\section*{A dipole moment from an unfinished CI vector}

\textbf{Student.} My full CI run on hydrogen fluoride, the process gas, stopped early. The vectors are gone and three records are left. I want to quote the last dipole moment.

\textbf{Lecturer.} First let the residuals speak. Here are the records, with numbers made for this exercise and rounded as a log would round them. Energies $e_k$ are counted from a fixed reference, $\rho_k$ is the residual norm, and $d_k$ is the dipole component along the bond, positive from F to H.

\begin{center}
\begin{tabular}{cccc}
$k$ & $e_k$ (eV) & $\rho_k$ (eV) & $d_k$ (D)\\ \hline
1 & 0.7216 & 2.423 & 1.004\\
2 & 0.3618 & 1.248 & 1.446\\
3 & 0.2684 & 0.628 & 1.640
\end{tabular}
\end{center}

The rounding errors are at most $h_e=0.05$ meV, $h_\rho=0.5$ meV and $h_d=0.0005$ D. Find the lowest eigenvalue $E_0$, the next one $E_1$, and the dipole moment $\mu_0$ of the converged vector, with error limits.

\textbf{Student.} What does a residual know about eigenvalues?

\textbf{Lecturer.} Let $H$ be the real symmetric CI matrix in an orthonormal basis at fixed nuclei, with $E_0$ nondegenerate. Let $c$ be real and normalised, $E=c^{T}Hc<E_1$ and $r=(H-E)c$. No eigenvalue of $H$ lies between $E_0$ and $E_1$, so $(H-E_0)(H-E_1)$ has no negative eigenvalue. With $c^{T}H^2c=|r|^2+E^2$,
\begin{equation}
0\le c^{T}(H-E_0)(H-E_1)c=|r|^2-(E-E_0)(E_1-E).
\end{equation}
Together with the variational principle this is Temple's bound,
\begin{equation}
0\le E-E_0\le \frac{|r|^2}{E_1-E}.
\end{equation}

\textbf{Student.} That covers the energy. I asked about the dipole.

\textbf{Lecturer.} Write $c=\cos\theta\,\psi_0+\sin\theta\,\varphi$, with $\varphi$ normalised and orthogonal to the ground vector $\psi_0$, and $0\le\theta<\pi/2$. On the space orthogonal to $\psi_0$, $H-E$ has eigenvalues of at least $E_1-E$. The part of $r$ in that space therefore gives
\begin{equation}
\sin\theta\le\frac{|r|}{E_1-E}.
\end{equation}
For the dipole matrix $M$, nuclear part included,
\begin{equation}
c^{T}Mc-\mu_0=\sin2\theta\;\psi_0^{T}M\varphi+\sin^2\theta\,(\varphi^{T}M\varphi-\mu_0).
\end{equation}
If $m$ is the operator norm of $M-\mu_0$, the error is at most $m(2\sin\theta+\sin^2\theta)$, so its bound is linear in $|r|$ at leading order. Put $H$ in place of $M$ and the first term vanishes, because $\psi_0^{T}H\varphi=0$. That is why the energy bound is quadratic.

\textbf{Student.} These are inequalities, and they need an $E_1$ I never computed. You can't get values from them.

\textbf{Lecturer.} With one premise about the run, I can. Suppose it was a power iteration, $c\to(\lambda-H)c$ followed by normalisation, with $\lambda>E_1$, and that from record 1 on $c$ lay in the span of $\psi_0$ and one eigenvector $\psi_1$ of $E_1$. The iteration keeps $c$ in that span and multiplies $\tan\theta$ by $(\lambda-E_1)/(\lambda-E_0)>0$. We choose the sign of $\psi_1$ so that $\theta>0$ in all three records. In this span $(H-E_0)(H-E_1)c=0$, and Temple's bound becomes an equality:
\begin{equation}
x_kg_k=\rho_k^2,\qquad x_k=e_k-E_0,\quad g_k=E_1-e_k.
\end{equation}

\textbf{Student.} Quadratic equations. Which root do you take?

\textbf{Lecturer.} The positive one. Set $q=e_1-e_3$, so that $x_1=x_3+q$ and $g_1=g_3-q$. Subtracting the equations for records 3 and 1 gives
\begin{equation}
s\equiv g_3-x_3=\frac{\rho_1^2-\rho_3^2}{q}+q .
\end{equation}
Since $x_3$ and $g_3$ are positive with product $\rho_3^2$,
\begin{equation}
G\equiv E_1-E_0=\sqrt{s^2+4\rho_3^2},\qquad x_3=\frac{G-s}{2}.
\end{equation}
The records give $s=12.537$ eV, $G=12.600$ eV and $x_3=0.0314$ eV. Hence $E_0=0.2370$ eV and $E_1=12.837$ eV on the scale of the table.

\textbf{Student.} Two records for two unknowns will fit anything.

\textbf{Lecturer.} Then test record 2, which we haven't used. The equality predicts $\rho_2=1.2477$ eV. The table has 1.248 eV, and the difference is smaller than $h_\rho$.

\textbf{Student.} And the rounding? You divided by a difference of energies.

\textbf{Lecturer.} Differentiate $x_kg_k=\rho_k^2$:
\begin{equation}
g_k\,dE_0-x_k\,dE_1=u_k,\qquad u_k=(g_k-x_k)\,de_k-2\rho_k\,d\rho_k .
\end{equation}
For $k=1,3$ the determinant follows from $x_1g_3-x_3g_1=Gq$, and
\begin{equation}
dE_0=\frac{x_1u_3-x_3u_1}{Gq},\qquad dE_1=\frac{g_1u_3-g_3u_1}{Gq}.
\end{equation}
Replace each $|u_k|$ by its limit $U_k=|g_k-x_k|h_e+2\rho_kh_\rho$ and add magnitudes. To first order in the rounding errors, the limits are 0.12 meV for $E_0$ and 9.3 meV for $E_1$. Your small difference $q$ sits in both denominators, but $E_0$ carries the factors $x_k$ where $E_1$ carries the larger $g_k$.

\textbf{Student.} Now the dipole. It brings the excited state's own moment and a transition moment. Those are new unknowns.

\textbf{Lecturer.} Call them $\mu_*=\psi_1^{T}M\psi_1$ and $\tau=\psi_0^{T}M\psi_1$. In the span, $\sin^2\theta_k=x_k/G$ and $\sin2\theta_k=2\rho_k/G$, so
\begin{equation}
d_k=\mu_0+\alpha x_k+\beta\rho_k,\qquad \alpha=\frac{\mu_*-\mu_0}{G},\quad \beta=\frac{2\tau}{G}.
\end{equation}
These are three linear equations for $\mu_0$, $\alpha$ and $\beta$. To isolate $\mu_0$, take weights with $\sum_kw_k=1$ and $\sum_kw_kx_k=\sum_kw_k\rho_k=0$. The cross product of the lists $x$ and $\rho$ supplies them:
\begin{equation}
\begin{aligned}
&N_1=x_2\rho_3-x_3\rho_2,\quad N_2=x_3\rho_1-x_1\rho_3,\quad N_3=x_1\rho_2-x_2\rho_1,\\
&w_k=\frac{N_k}{N_1+N_2+N_3},\qquad \mu_0=\sum_kw_kd_k .
\end{aligned}
\end{equation}
The weights are 0.346, $-2.014$ and 2.668, and $\mu_0=1.811$ D. The same equations give $\alpha=-0.41$ D/eV and $\beta=-0.25$ D/eV.

\textbf{Student.} Weights that large must amplify my rounding.

\textbf{Lecturer.} They do, and we can say by how much. Differentiate the equation for $d_k$, with $dx_k=de_k-dE_0$, and sum with the weights. The terms in $d\alpha$ and $d\beta$ drop out:
\begin{equation}
d\mu_0=\sum_kw_k\left(dd_k-\alpha\,de_k-\beta\,d\rho_k\right)+\alpha\,dE_0 .
\end{equation}
With $\delta E_0$ the limit found above for $E_0$, the first-order limit is
\begin{equation}
|d\mu_0|\le\sum_k|w_k|\left(h_d+|\alpha|h_e+|\beta|h_\rho\right)+|\alpha|\,\delta E_0=0.0033\ \mathrm{D}.
\end{equation}

\textbf{Student.} So my last dipole was off by far more than its rounding?

\textbf{Lecturer.} By $d_3-\mu_0=-0.171$ D. Split it: the linear term $\beta\rho_3$ contributes $-0.158$ D and the quadratic term $\alpha x_3$ contributes $-0.013$ D. From record 1 to record 3 the residual falls by a factor of 3.86, the energy error by 15.4 and the dipole error by 4.72.

The split into a linear and a quadratic term is plotted against the residual norm $\rho$, with $x$ the smaller root of $x(G-x)=\rho^2$ and with $G=12.600$ eV, $\mu_0=1.811$ D, $\alpha=-0.41$ D/eV and $\beta=-0.25$ D/eV held fixed. The full curve passes through all three records, as it must with three constants solved from them, and meets $\mu_0$ at $\rho=0$. The straight line lies clearly above record 1 but close to record 3, where most of the remaining dipole error is linear in the residual.

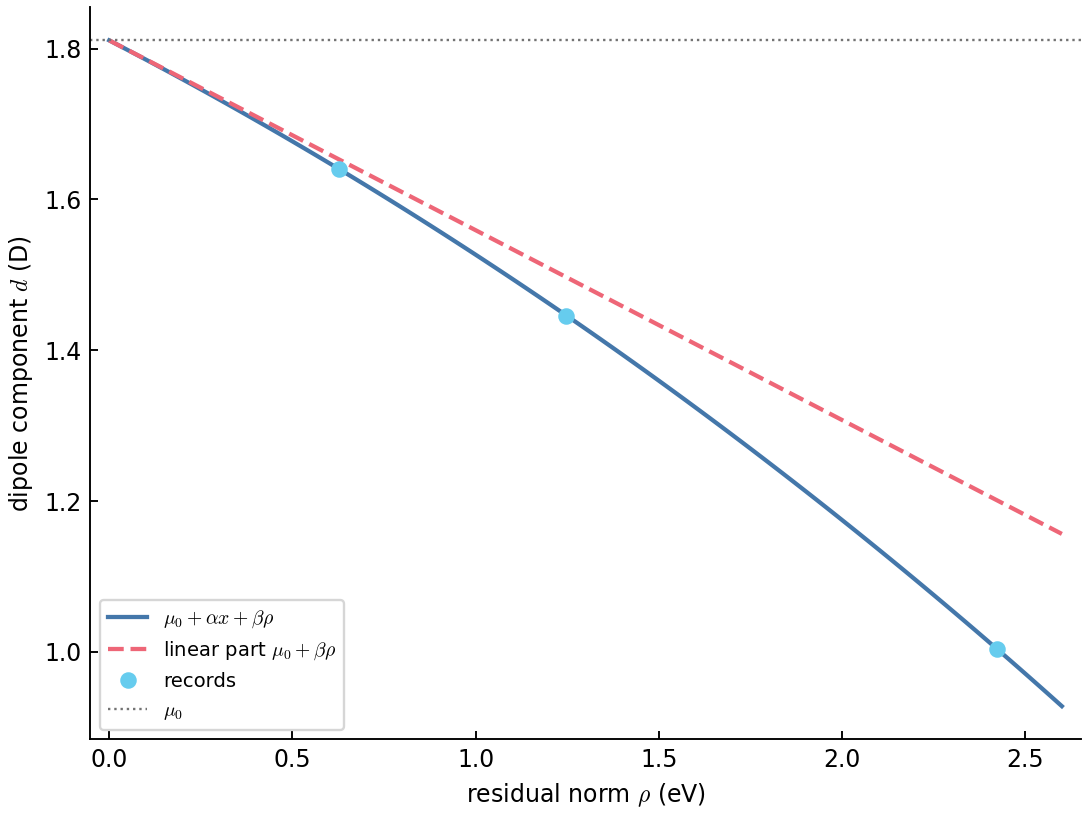

\textbf{Student.} Then I quote $\mu_0=1.811$ D with a rounding limit of 0.0033 D, and I state the two-vector premise next to it.

\textbf{Lecturer.} Yes. The limit covers the rounding of the records, and the value rests on that premise.